\section*{Plate bump inferred from bitline signals}

\paragraph{Cell.}
A storage node has capacitance $C_s$ to the plate and $C_p$ to fixed potentials; the bitline has $C_b$ to fixed potentials. Capacitors are linear, the access transistor is an ideal switch, and nothing leaks. The node is written to $V_w$ ($V_{DD}$ for a one, $0$ for a zero) and isolated with the plate at $V_p$. The plate then moves by $\Delta V_p$. Afterwards the bitline is precharged to $V_h=V_{DD}/2$, floated and connected to the node. Charge conservation fixes their common voltage $V$:
\begin{equation}
C_s(V_w-V_p)+C_pV_w+C_bV_h=C_s(V-V_p-\Delta V_p)+(C_p+C_b)V .
\end{equation}
With $C_t=C_s+C_p+C_b$, the signal is
\begin{equation}\label{eq:signal}
y=V-V_h=a(V_w-V_h)+k\,\Delta V_p,\qquad a=\frac{C_s+C_p}{C_t},\quad k=\frac{C_s}{C_t}.
\end{equation}
Ones and zeros shift alike, by $\Delta V_p\,C_s/(C_s+C_p+C_b)$. Undisturbed signals are $\pm y_0$, where $y_0=aV_h$.

\paragraph{Plate.}
Model the plate as one node, tied to its supply through $R$, with total capacitance $C_{pl}$ while the row's nodes are held. A row of $N_1$ ones and $N_0<N_1$ zeros has shared its charge, and the plate has settled. At $t=0$ sensing steps all these nodes from $V_h\pm y_0$ to the rails and holds them. The plate's charge is conserved during the step, so it jumps by $A$ and recovers as $Ae^{-t/\tau}$:
\begin{equation}\label{eq:plate}
A=\frac{(N_1-N_0)C_s(V_h-y_0)}{C_{pl}},\qquad \tau=RC_{pl}.
\end{equation}
Cells isolated at time $t$ and read with the plate settled see $\Delta V_p=-Ae^{-t/\tau}$: ones weaken, zeros strengthen.

\paragraph{Problem.}
The data are made for this exercise: $V_{DD}=1.1$ V, $C_b=60$ fF, $N_1=960$, $N_0=64$, and four signals of a one.
\begin{center}
\begin{tabular}{llc}
 & Condition & Signal (mV)\\ \hline
$y_0$ & plate undisturbed & 134.9\\
$y_U$ & plate raised by $U=200$ mV after writing & 180.2\\
$y_1$ & isolated $t_1=4$ ns after sensing & 123.9\\
$y_2$ & isolated $t_2=12$ ns after sensing & 130.9
\end{tabular}
\end{center}
The signals have independent errors of standard deviation $\sigma=0.2$ mV, rounding included; take the other data as error-free. Find $C_s$, $C_p$, $A$, $\tau$, $C_{pl}$, $R$ and their errors.

\paragraph{Inversion.}
Put $D=y_U-y_0$ and $d_i=y_0-y_i$. Equation~\eqref{eq:signal} gives $a=y_0/V_h=0.245$ and $k=D/U=0.227$, hence
\begin{equation}
C_t=\frac{C_b}{1-a},\qquad C_s=kC_t,\qquad C_p=(a-k)C_t .
\end{equation}
The losses are $d_i=kAe^{-t_i/\tau}$. With $L=\ln(d_1/d_2)$ and $w=t_1/(t_2-t_1)$,
\begin{equation}
\tau=\frac{t_2-t_1}{L},\qquad A=\frac{d_1}{k}\,e^{wL}.
\end{equation}
Since $C_s(V_h-y_0)=kC_bV_h$, Eq.~\eqref{eq:plate} yields $C_{pl}=(N_1-N_0)kC_bV_h/A$ and $R=\tau/C_{pl}$.

\paragraph{Errors.}
To first order, the relative errors of $C_t$, $D$ and $d_i$ are
\begin{equation}
\epsilon_t=\frac{\delta y_0}{V_h-y_0},\qquad
\epsilon_D=\frac{\delta y_U-\delta y_0}{D},\qquad
\epsilon_i=\frac{\delta y_0-\delta y_i}{d_i}.
\end{equation}
Differentiating the inversion, with $C_p=C_t-C_b-C_s$ and $\delta L=\epsilon_1-\epsilon_2$, gives
\begin{equation}
\begin{aligned}
\frac{\delta C_s}{C_s}&=\epsilon_t+\epsilon_D, &
\delta C_p&=(C_b+C_p)\epsilon_t-C_s\epsilon_D,\\
\frac{\delta\tau}{\tau}&=\frac{\epsilon_2-\epsilon_1}{L}, &
\frac{\delta A}{A}&=(1+w)\epsilon_1-w\epsilon_2-\epsilon_D,\\
\frac{\delta C_{pl}}{C_{pl}}&=\epsilon_D-\frac{\delta A}{A}, &
\frac{\delta R}{R}&=\frac{\delta\tau}{\tau}-\frac{\delta C_{pl}}{C_{pl}}.
\end{aligned}
\end{equation}
The $\epsilon$ share $\delta y_0$ and are correlated. Collect each error as $\sum_j c_j\,\delta y_j$ over the four readings; its standard deviation is $\sigma(\sum_j c_j^2)^{1/2}$.

\paragraph{Result.}
The model's parameters are
\begin{equation}
\begin{aligned}
C_s&=(18.01\pm 0.11)\ \mathrm{fF}, &
C_p&=(1.49\pm 0.14)\ \mathrm{fF},\\
\tau&=(7.9\pm 0.5)\ \mathrm{ns}, &
A&=(81\pm 3)\ \mathrm{mV},\\
C_{pl}&=(83\pm 3)\ \mathrm{pF}, &
R&=(95\pm 5)\ \Omega .
\end{aligned}
\end{equation}
The parasitic $C_p$, which rests on the difference $a-k$, has the largest relative error, 9.0\,\%. The bump $A$ and its recovery time $\tau$ follow without knowledge of $C_b$.

The signal magnitude $|y|=y_0\mp kAe^{-t/\tau}$ of a one (upper sign) and a zero (lower sign) is plotted against the isolation time $t$, with the inferred $k=0.227$, $A=81$ mV and $\tau=7.9$ ns. At $t=0$ a one loses and a zero gains $kA=18$ mV, and both then relax to $y_0=134.9$ mV. The curve for a one passes through $y_1$ and $y_2$ by construction, since these readings fix $A$ and $\tau$.

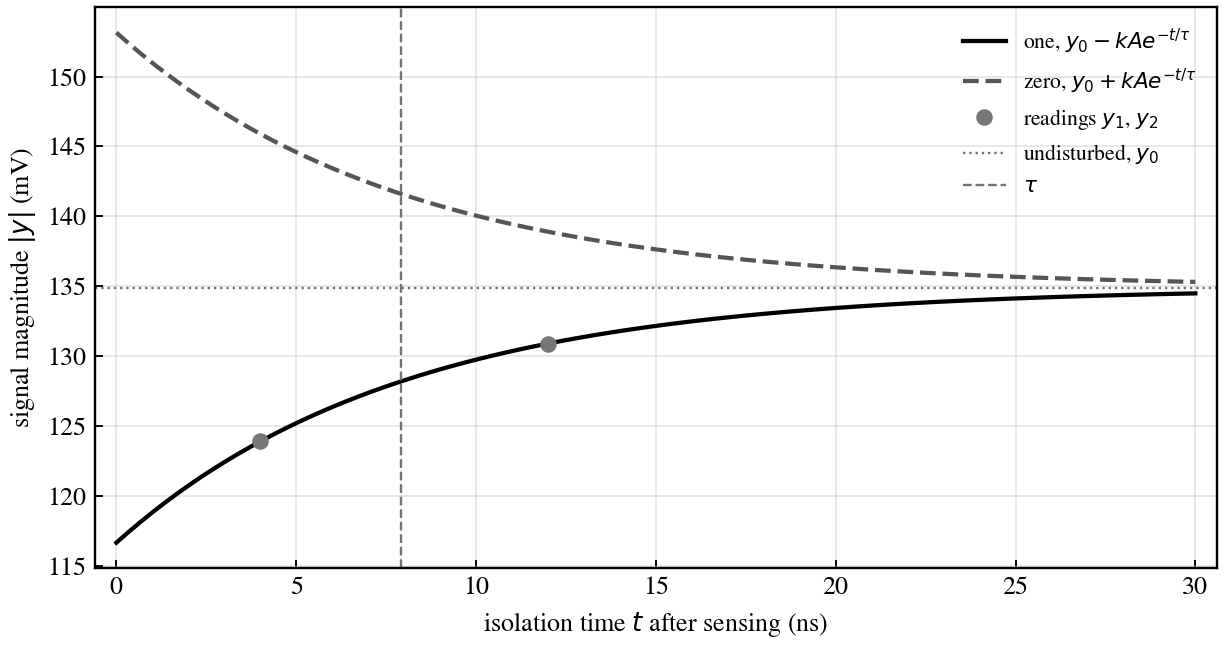

